Two chiplets keep swapping tasks: how large is the leftover temperature ripple, and what sets it?

QUESTION

I have two identical chiplets on a silicon interposer. One runs a heavy task and dissipates P₀ + p, the other a light task and dissipates P₀ − p. After every interval h they trade tasks, so a full cycle lasts two intervals. Once the start-up has died away, how far does each chiplet still swing about its mean temperature? How does that swing scale with h, the heat capacity, the cooling and the coupling through the interposer? And does leakage that grows with temperature spoil the benefit?

ANSWER

Each chiplet deviates from its mean by at most

A = (p/Γ) tanh(h/2τ), with Γ = G + 2·K and τ = C/Γ.

Here C is the heat capacity of one chiplet, G its thermal conductance to ambient, and K the conductance between the two. A is half the peak-to-peak swing.

Premises: each chiplet has one temperature, C, G and K are constant, the swap is instantaneous, and the interposer bridge stores no heat. Temperatures T₁ and T₂ are rises above ambient. Leakage feedback is absent until its own section.

1. Where the formula comes from

The heat balances are

C dT₁/dt = P₁ − G T₁ − K(T₁ − T₂)
C dT₂/dt = P₂ − G T₂ − K(T₂ − T₁).

Take the half-sum s = (T₁ + T₂)/2 and the half-difference d = (T₁ − T₂)/2. Then

C ds/dt = P₀ − G s
C dd/dt = ±p − Γ d.

The sum never sees the swaps and settles at s = P₀/G. The whole ripple is in d, since T₁ = s + d and T₂ = s − d.

During an interval with +p, let d start at −A. It follows

d(t) = p/Γ − (p/Γ + A) exp(−t/τ).

By symmetry it must end at +A, so A(1 + q) = (p/Γ)(1 − q) with q = exp(−h/τ). This gives the tanh. Since d is monotonic within each interval, its extremes are the values at the swaps.

In terms of resistances, a chiplet's self-heating resistance minus the mutual resistance is 1/Γ. So p/Γ is the offset from the mean if the tasks never move.

Any other starting value of d differs from this cycle by a term that shrinks by the factor q per interval. If the chiplets start at equal temperatures, the first swing of d is (p/Γ)(1 − q) = A(1 + q). It approaches twice the final ripple for fast swapping and equals it in the slow limit.

2. Dimensional analysis

The quantities A, p, P₀, G, K, C and h involve three independent dimensions: power, temperature and time. That leaves four dimensionless groups. The split into s and d removes P₀ and merges G and K into Γ, leaving two groups:

AΓ/p = f(hΓ/C).

Two limits follow without solving the equation. If the interval is too short for heat to leave, Γ must drop out, which forces f to be linear and A ∝ ph/C. If the interval is long enough for d to settle, C and h must drop out, so f is constant. The solution supplies f(u) = tanh(u/2). Below I use x = h/2τ = hΓ/(2·C).

3. Swap interval h

Fast swapping, x ≪ 1. The slope of tanh x is 1 − tanh²x, which is below 1, so tanh x < x for x > 0. Putting this back into the slope gives tanh x > x − x³/3. Hence

A ≈ [ph/(2·C)] [1 − (h/τ)²/12].

The leading term is pure heat storage: the excess energy ph raises d by twice A.

Slow swapping, x ≫ 1. From 1 − tanh x = 2/(exp(2x) + 1),

A ≈ (p/Γ) [1 − 2 exp(−h/τ)].

The first correction is a power of h, the second an exponential.

Crossover. The two leading laws meet at h = 2τ. There the true ripple is tanh 1 = 0.762 times their common value.

AΓ/p, the ripple as a fraction of the fixed-task offset, is plotted against h/τ on logarithmic axes, so that one curve holds for any fixed p, C and Γ. It follows the storage law at short intervals, bends over around h = 2τ and levels off at the slow-swapping limit, staying below both leading laws throughout.

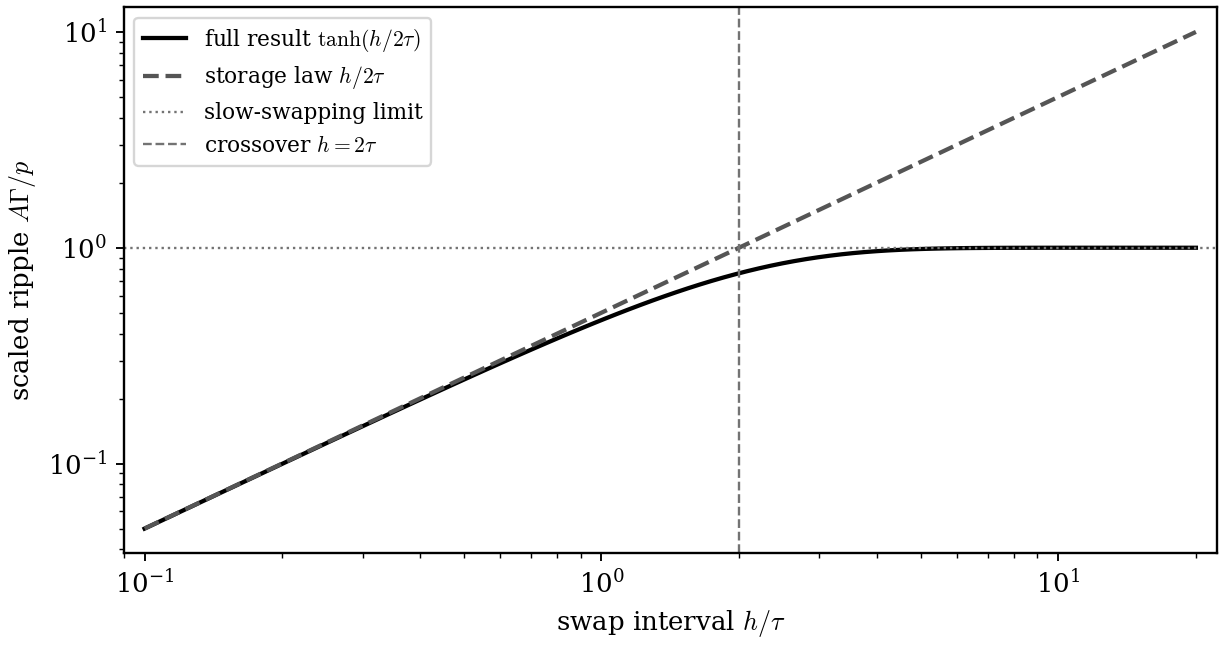

4. Heat capacity C and power swing p

At fixed h and Γ, the crossover heat capacity is C = hΓ/2.

• Large C: A ≈ [ph/(2·C)] [1 − (hΓ/C)²/12].
• Small C: A ≈ (p/Γ)[1 − 2 exp(−hΓ/C)].

Extra heat capacity therefore lowers the ripple in inverse proportion on the first side, and its effect dies out exponentially on the second.

The ripple is proportional to p at every h. A crossover in p appears once you impose a ceiling D on the ripple. If p ≤ DΓ, every finite interval satisfies it. If p > DΓ, the longest allowed interval is

h_max = 2τ artanh(y), with y = DΓ/p.

For large p this becomes (2CD/p)(1 + y²/3). Just above the threshold, where y → 1, it grows as τ ln[2/(1 − y)].

5. Cooling G and coupling K

Both act through Γ. Differentiating ln A at fixed h and C gives

d ln A / d ln Γ = −S(x), with S(x) = 1 − 2x/sinh(2x).

S rises from 2x²/3 at small x to 1 at large x. A larger Γ thus has little leverage on the ripple under fast swapping and full leverage under slow swapping. The halfway point S = 1/2 lies at h = 2.18 τ.

Coupling K, at fixed G. Write x₀ = hG/(2·C).

• Weak coupling: A ≈ (p/G) tanh(x₀) [1 − (2·K/G) S(x₀)].
• Strong coupling: A ≈ [p/(2·K)] [1 − G/(2·K)], because the tanh differs from 1 by an exponentially small amount.
• Crossover, where the leading laws meet: K× = G/(2 tanh x₀). This tends to C/h for fast swapping and to G/2 for slow swapping.

Cooling G, at fixed K > 0.

• Weak cooling: A ≈ [p/(2·K)] tanh(hK/C) [1 − (G/(2·K)) S(hK/C)].
• Strong cooling: A ≈ (p/G) [1 − 2·K/G].
• Crossover: G× = 2·K/tanh(hK/C).

As G → 0 the ripple stays finite while the mean P₀/G diverges. Swapping moves the excess power between the chiplets but does not remove heat from the pair.

6. Leakage feedback

Let each chiplet dissipate an additional gT, with T its own rise above ambient and g constant. P₀ and p now denote the powers without this term. Then G becomes G − g everywhere:

mean = P₀/(G − g)
A = [p/(Γ − g)] tanh[h(Γ − g)/(2·C)].

A steady cycle requires g < G. For small g, the ripple grows by the fraction (g/Γ)S(x). Under fast swapping this is h²Γg/(6C²), which vanishes as h². Under slow swapping the full factor is Γ/(Γ − g).

As g → G with K > 0, the ripple approaches [p/(2·K)] tanh(hK/C), still finite, while the mean diverges. For g ≥ G and P₀ > 0 the mean grows without bound at any swap rate. Swapping suppresses the differential response but cannot stop common-mode runaway.

7. Numbers for two chiplets on a silicon interposer

Take P₀ = 40 W and p = 20 W. I assume C = 0.2 J/K and G = 2 W/K for each chiplet, so the temperatures below are those of this model.

The bridge between the chiplets is a silicon strip of width w = 10 mm, thickness b = 100 µm and length ℓ = 2 mm, with one-dimensional heat flow. Silicon's thermal conductivity is k = 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated). Then

K = kwb/ℓ = 0.0650 W/K
Γ = 2.13 W/K
τ = 93.9 ms
crossover interval 2τ = 188 ms.

The mean rise is 20 K. With fixed tasks, the hot chiplet sits another p/Γ = 9.39 K above it. With swapping:

h = 1 ms: A = 0.0500 K; storage law ph/(2·C) gives 0.0500 K
h = 10 ms: A = 0.500 K; storage law gives 0.500 K
h = 100 ms: A = 4.58 K; storage law gives 5 K
h = 400 ms: A = 9.13 K; storage law gives 20 K

The first three intervals lie below the crossover and the last lies above it. At h = 10 ms the leading correction to the storage law is a fraction 9.45 × 10⁻⁴. Starting from equal temperatures, the first swing of d at that interval is 0.949 K.

For a ripple ceiling D = 1 K, the threshold power swing is DΓ = 2.13 W. The chosen p exceeds it, so the interval is limited to h_max = 20.1 ms.

What does the interposer contribute? At h = 100 ms, the bridge lowers the ripple by a fraction 0.00989 compared with K = 0; the weak-coupling formula predicts 0.00969. At h = 10 ms, the crossover coupling K× is 20.0 W/K, which is 308 times the bridge's conductance. In this model, then, shortening h is the effective control, and the bridge is a small correction.

Finally, add an assumed leakage slope g = 0.4 W/K. The mean rise goes from 20 K to 25 K. The fixed-task offset is multiplied by 1.23, but the ripple at h = 10 ms grows by a fraction of just 3.21 × 10⁻⁴. Fast swapping protects the temperature difference from feedback; the mean still has to be controlled through P₀, G or g.